# The Bode–Fano limit for a parallel RC load

A capacitance $C$ across a resistance $R$ limits how small the reflection from the pair can be made over a given bandwidth.

**Premises and conventions.** Signals vary as $e^{st}$, with $s=i\omega$ on the frequency axis, and amplitudes are peak values. The load is $R$ in parallel with $C$, both positive and independent of frequency. The matching network is a linear, time-invariant, lossless two-port made of finitely many inductors, capacitors and ideal transformers, and it transmits power at some frequency. Port 2 is joined to the load, and port 1 to a source or line of real impedance $R_0>0$. With $Z_\text{in}$ the impedance seen into port 1, the reflection coefficient is

$$\Gamma=\frac{Z_\text{in}-R_0}{Z_\text{in}+R_0},$$

and the return loss in dB is $-20\log_{10}|\Gamma|$.

We use two theorems of circuit theory:

- The scattering matrix of a lossless network, referred to real port impedances, is unitary on the frequency axis.
- The admittance of a passive lumped one-port is positive real. It is rational with real coefficients, its real part is non-negative for $\operatorname{Re}s>0$, and it has at most a simple pole at infinity, with a non-negative coefficient.

## Problem 1. Move the reference plane to the resistor

Let $Y_N(s)$ be the admittance seen into port 2 when port 1 is terminated in $R_0$, and let $Y=sC+Y_N$. Show that

$$\rho(s)=\frac{1-RY}{1+RY} \tag{1}$$

has the same modulus as $\Gamma$ on the frequency axis, and that its poles have negative real parts.

**Solution.** Count the capacitor as part of the network. The enlarged two-port is still lossless and lies between the resistances $R_0$ and $R$. With these as reference impedances, $S_{11}=\Gamma$ and $S_{22}=(1/Y-R)/(1/Y+R)=\rho$. Unitarity gives $|S_{11}|^2+|S_{21}|^2=1$ and $|S_{21}|^2+|S_{22}|^2=1$, so $|\Gamma|=|\rho|\le1$ on the axis.

From (1),

$$1-|\rho|^2=\frac{4R\operatorname{Re}Y}{|1+RY|^2}. \tag{2}$$

Since $Y$ is positive real, $|\rho|\le1$ throughout the right half-plane. A rational function that is bounded there has no pole in that half-plane or on its edge.

## Problem 2. Find what the capacitor fixes

Use the behaviour of $\rho$ at large $s$ to relate its zeros $z_k$ to its poles $p_k$.

**Solution.** At large $s$, $Y_N=sC_N+O(1)$, where $C_N\ge0$ is the capacitance that the network adds across the load. With $C_t=C+C_N\ge C$,

$$-\rho=1-\frac{2}{1+RY}=1-\frac{2}{sRC_t}+O(s^{-2}).$$

Because $-\rho$ tends to 1, its numerator and denominator have the same degree $n$ and the same leading coefficient. Therefore

$$-\rho=\prod_{k=1}^{n}\frac{s-z_k}{s-p_k}=1-\frac1s\sum_{k=1}^{n}(z_k-p_k)+O(s^{-2}).$$

Comparing the terms in $1/s$ gives

$$\sum_{k=1}^{n}(z_k-p_k)=\frac{2}{RC_t}. \tag{3}$$

## Problem 3. Integrate the logarithm

Express the area

$$A=\int_0^\infty\ln\frac{1}{|\Gamma(i\omega)|}\,d\omega$$

through the zeros and poles of $\rho$.

**Solution.** The coefficients of $\rho$ are real, so

$$|\Gamma|^2=\rho(i\omega)\rho(-i\omega)=\prod_{k=1}^{n}\frac{|\omega^2+z_k^2|}{|\omega^2+p_k^2|}.$$

Measure all frequencies in one fixed unit, so that each factor has a logarithm. For a root $a=x+iy$,

$$|\omega^2+a^2|^2=\left[(\omega-y)^2+x^2\right]\left[(\omega+y)^2+x^2\right].$$

An antiderivative of $\ln(u^2+x^2)$ is the odd function

$$F(u)=u\ln(u^2+x^2)-2u+2|x|\arctan\frac{u}{|x|},$$

whose last term is omitted when $x=0$. For large positive $u$ it equals $2u\ln u-2u+\pi|x|+O(1/u)$. Integrate up to a cutoff $W$. The contributions of the lower limit cancel because $F$ is odd, which leaves

$$\int_0^W\ln|\omega^2+a^2|\,d\omega=\frac{F(W-y)+F(W+y)}{2}=2W\ln W-2W+\pi|x|+O(1/W).$$

The terms that grow with $W$ are the same for every root. They cancel between the $n$ poles and the $n$ zeros, and $W\to\infty$ gives

$$A=\frac{\pi}{2}\sum_{k=1}^{n}\left(|\operatorname{Re}p_k|-|\operatorname{Re}z_k|\right). \tag{4}$$

## Problem 4. Derive the limit

Bound $A$ in terms of the load alone. Then bound $\Gamma_m$, the largest value of $|\Gamma|$ in a band of positive frequencies of width $B=2\pi\,\Delta f$, with $B$ in rad/s and $\Delta f$ in Hz.

**Solution.** All poles lie in the left half-plane, so the real part of (3) reads

$$\sum_k|\operatorname{Re}p_k|=\frac{2}{RC_t}-\sum_k\operatorname{Re}z_k .$$

Insert this in (4). Each zero then enters through $\operatorname{Re}z_k+|\operatorname{Re}z_k|$, which is $2\operatorname{Re}z_k$ in the right half-plane and vanishes elsewhere:

$$A=\frac{\pi}{RC_t}-\pi\sum_{\operatorname{Re}z_k>0}\operatorname{Re}z_k. \tag{5}$$

The sum is non-negative and $C_t\ge C$. This gives the **Bode–Fano limit**

$$\boxed{\int_0^\infty\ln\frac1{|\Gamma|}\,d\omega\le\frac{\pi}{RC}} \tag{6}$$

Equality requires two things: the network adds no capacitance across the load, and $\rho$ has no zero with positive real part.

The integrand is at least $\ln(1/\Gamma_m)$ inside the band and is non-negative outside it. Hence $B\ln(1/\Gamma_m)\le\pi/(RC)$, or

$$\Gamma_m\ge\exp\left(-\frac{\pi}{BRC}\right)=\exp\left(-\frac{1}{2\,\Delta f\,RC}\right). \tag{7}$$

A constant in-band reflection is the special case $|\Gamma|=\Gamma_m$. The bound depends neither on $R_0$ nor on the position of the band.

Equality in (7) would need $|\Gamma|=1$ everywhere outside the band. As $|\Gamma|^2$ is rational in $\omega$, it would then equal 1 at all frequencies, contrary to the premise that the network transmits power. A finite network therefore stays strictly above the bound.

## Problem 5. Match with one inductor

Take $R_0=R$ and let the network be one series inductor $L=\lambda R^2C$, with $\lambda\ge0$. Find $A$, and find the $\lambda$ that minimises $\Gamma_m$ over $0\le\omega\le B$.

**Solution.** With $q=sRC$ we have $RY=q+1/(1+\lambda q)$, and (1) becomes

$$\rho=-\frac{q\,(\lambda q+1-\lambda)}{\lambda q^2+(1+\lambda)q+2}.$$

Here $C_N=0$. One zero lies at the origin. For $\lambda>0$ a second lies at $q=(\lambda-1)/\lambda$, which is in the right half-plane when $\lambda>1$. By (5), $A=\pi/(RC)$ for $\lambda\le1$ and $A=\pi/(\lambda RC)$ for $\lambda>1$.

On the frequency axis, with $v=\omega RC$,

$$|\Gamma|^2=\frac{K}{K+4},\qquad K=v^2\left[(1-\lambda)^2+\lambda^2v^2\right].$$

Since $K$ rises with $v$, the largest reflection occurs at the band edge, $v=b=BRC$. There $K$ is a quadratic in $\lambda$, with the minimum $b^4/(1+b^2)$ at $\lambda=1/(1+b^2)$. The direct connection ($\lambda=0$) and the best inductor thus give

$$\Gamma_m^\text{direct}=\frac{b}{\sqrt{b^2+4}},\qquad \Gamma_m^\text{inductor}=\frac{b^2}{b^2+2}. \tag{8}$$

Both have $\lambda<1$, so both reach equality in (6).

## Problem 6. Drive the load with a current source

Place a current source of amplitude $I$ across $R$ and $C$, and let $R_0$ be a passive termination. Write the power delivered to $R_0$ as $P=\tfrac12|I|^2R_\text{eff}$. Bound the smallest $R_\text{eff}$ in the band, first with the resistor $R$ in place and then with it removed.

**Solution.** The voltage across the source is $V=I/(Y+1/R)$. The lossless network passes the power $\tfrac12|V|^2\operatorname{Re}Y$ on to $R_0$. With (2),

$$R_\text{eff}=\frac{\operatorname{Re}Y}{|Y+1/R|^2}=\frac R4\left(1-|\Gamma|^2\right). \tag{9}$$

Then (7) gives

$$\min_\text{band}R_\text{eff}\le\frac R4\left[1-\exp\left(-\frac{2\pi}{BRC}\right)\right]. \tag{10}$$

For the second case, combine (6) and (9) with the inequality $1-|\Gamma|^2\le2\ln(1/|\Gamma|)$:

$$\int_0^\infty R_\text{eff}\,d\omega\le\frac{\pi}{2C}.$$

The right side does not contain $R$. Since $Y$ is independent of $R$ and $\operatorname{Re}Y\ge0$, the first form in (9) does not decrease as $R$ grows. By the monotone convergence theorem the inequality survives the limit $R\to\infty$. Without the resistor, therefore,

$$\min_\text{band}R_\text{eff}\le\frac{\pi}{2BC}=\frac{1}{4\,\Delta f\,C}. \tag{11}$$

## Problem 7. An InGaAs photodiode up to 100 GHz

Model an InGaAs photodiode as an ideal current source in parallel with $C$ = 50 fF and no other element. A load resistor $R$ = 50 Ω sits directly across it. A matching network joins the pair to an output line of assumed impedance $R_0$ = 50 Ω. The band runs from zero to 100 GHz. All results below belong to this model.

(a) Find the limit on the reflection seen from the line, and compare it with the two circuits of Problem 5.

(b) Can the return loss be at least 20 dB over the whole band?

(c) What changes if the resistor is removed, so that the line itself is the load?

**Solution.** (a) The time constant is $RC$ = 2.50 ps and the bandwidth is $B$ = 6.28 × 10¹¹ rad/s. Thus $b$ = 1.57, and the exponent in (7) is $\pi/b$ = 2. No network of the stated kind keeps $|\Gamma|$ below **0.135** over the whole band, so the worst return loss in the band cannot exceed **17.4 dB**.

The best series inductor has $\lambda$ = 0.288, or $L$ = 36.1 pH. Equations (7) to (10) give:

| Network | $\Gamma_m$ | Worst return loss (dB) | Smallest $R_\text{eff}$ (Ω) |
|---|---|---|---|
| Direct connection | 0.618 | 4.18 | 7.73 |
| Best series inductor | 0.552 | 5.16 | 8.69 |
| Bode–Fano bound | 0.135 | 17.4 | 12.3 |

Both circuits have the full area $\pi/(RC)$, yet both reflect more than the bound. Integrating $\ln(1/|\Gamma|)$ up to the band edge shows that the direct connection places 66 % of the area inside the band and the inductor 79 %. That part is also spread unevenly, because $\Gamma$ vanishes at $\omega=0$, whereas $\Gamma_m$ is set by the lowest value of the integrand in the band.

Where along the frequency axis does each circuit spend its area? The plot shows the return loss, which is proportional to $\ln(1/|\Gamma|)$, for $R=R_0$ = 50 Ω and $C$ = 50 fF, beside the rectangle of the same total area that would hold 17.4 dB across the band. Both circuits exceed that level at low frequencies and leave a tail beyond 100 GHz, so at the band edge the direct connection reaches only 4.18 dB and the best inductor 5.16 dB.

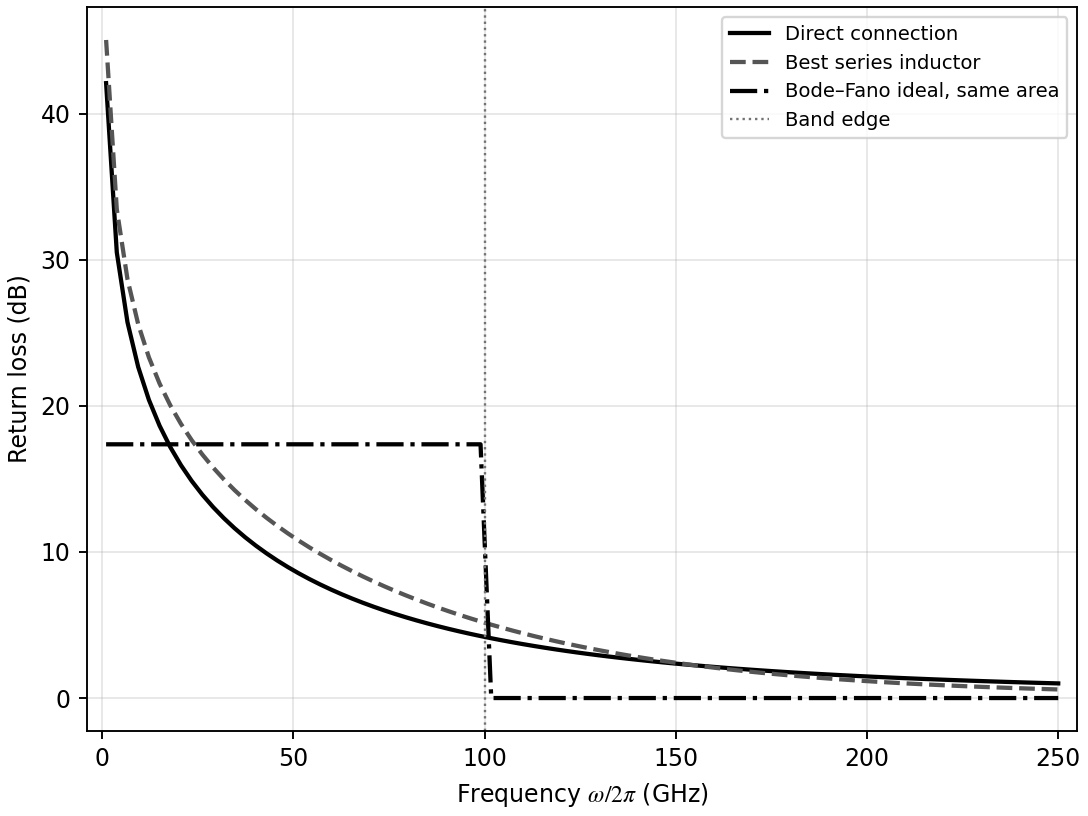

(b) No. The target means $\Gamma_m\le$ 0.100, which is below the bound. By (7), a necessary condition for meeting it is

$$\Delta f\,RC<\frac{1}{2\ln(1/\Gamma_m)}$$

with $\Gamma_m$ set to the target value. At the given $R$ and $C$, the band must be narrower than 86.9 GHz. At the given $R$ and bandwidth, the capacitance must be below 43.4 fF.

(c) Without the resistor, the line looks into a lossless one-port, so $|\Gamma|=1$ at every frequency. The delivered power is limited by (11): the smallest $R_\text{eff}$ in the band is at most 50 Ω, which is 4.07 times the bound with the resistor in place.

A direct connection now gives $R_\text{eff}=R_0/[1+(\omega R_0C)^2]$. This starts at $R_0$, halves at 63.7 GHz and falls to 14.4 Ω at the band edge. For the given capacitance and bandwidth the bound (11) equals $R_0$. No lossless network can therefore hold the power at the direct connection's zero-frequency level over a band wider than 100 GHz.